A ferroelectric capacitor stored in one polarization state slowly develops imprint: its hysteresis loop shifts along the field axis. In the model here, many independent centres cause the shift. Each relaxes once, by hopping over an energy barrier $E$, and back steps are neglected. During a bake at temperature $T$, centres with low barriers relax first. Let $E^*$ be the barrier at which hopping rate times bake time equals one.

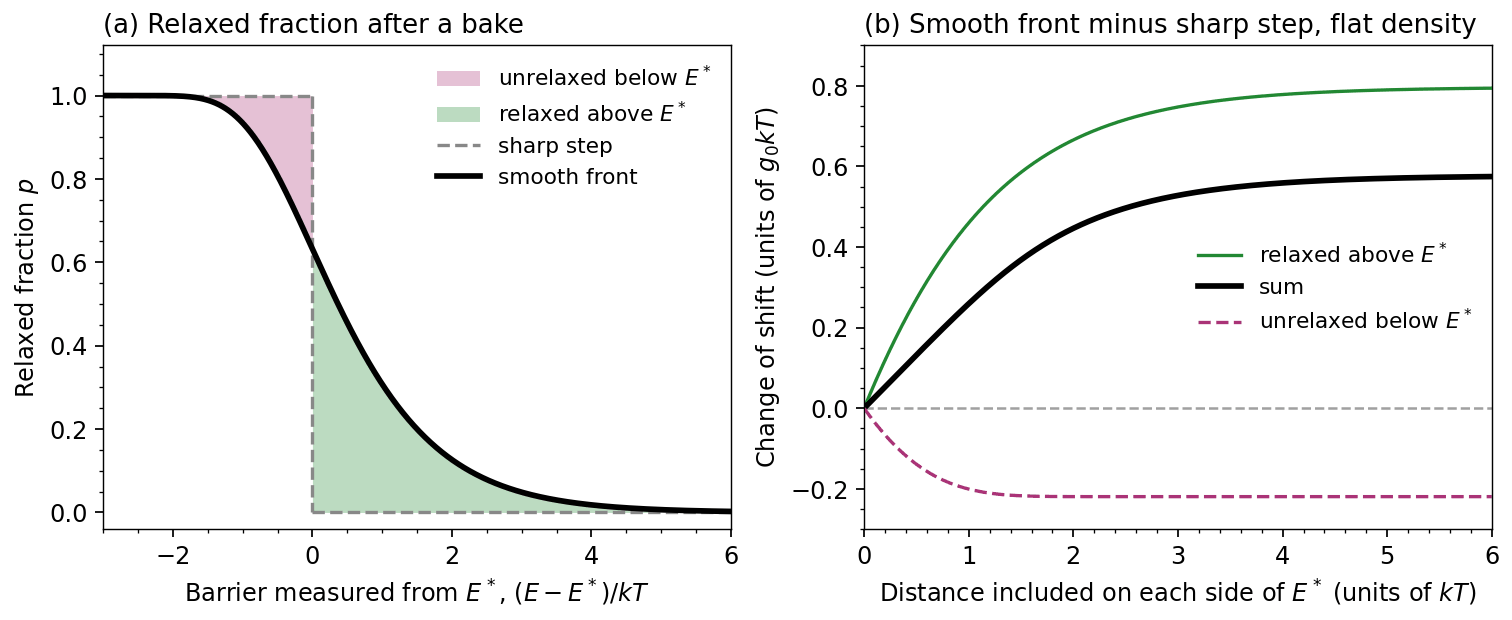

**Left panel.** The horizontal axis is the barrier measured from $E^*$, in units of $kT$; the vertical axis is the fraction relaxed.

- A grey dashed step marks the simplest picture: everything below $E^*$ has relaxed, nothing above.
- A solid black curve gives the model's smooth front. It falls from 1 to nearly 0, crossing the step at about 0.63, not at one half.
- Two shaded areas separate curve and step. The magenta one, left of zero, holds centres that the step wrongly counts as relaxed. It is small and closes within about $2kT$. The green one, right of zero, holds relaxed centres that the step misses. It is larger, with a long tail.

**Right panel.** These areas are added up outwards from $E^*$, for a density $g_0$ (shift per unit of barrier energy) that is the same at all barriers.

- The magenta dashed curve drops to −0.22 and is flat beyond about $1.5kT$.
- The green curve climbs for longer, levelling off near 0.80.
- The black curve is their sum. It stays positive and flattens too.

**What it means.** Below $E^*$ the rate grows exponentially as the barrier falls, and the unrelaxed fraction is itself an exponential of rate times time, so stragglers vanish abruptly. Above $E^*$, the relaxed fraction fades only as a simple exponential.

The errors therefore don't cancel: $0.80-0.22=0.58$, in units of $g_0kT$. A sharp step moved up by $0.58kT$ would give the same total shift. At 125 °C, where $kT=0.034$ eV, that is only 0.02 eV. For a flat density, a front several $kT$ wide can thus be replaced by one well-placed edge.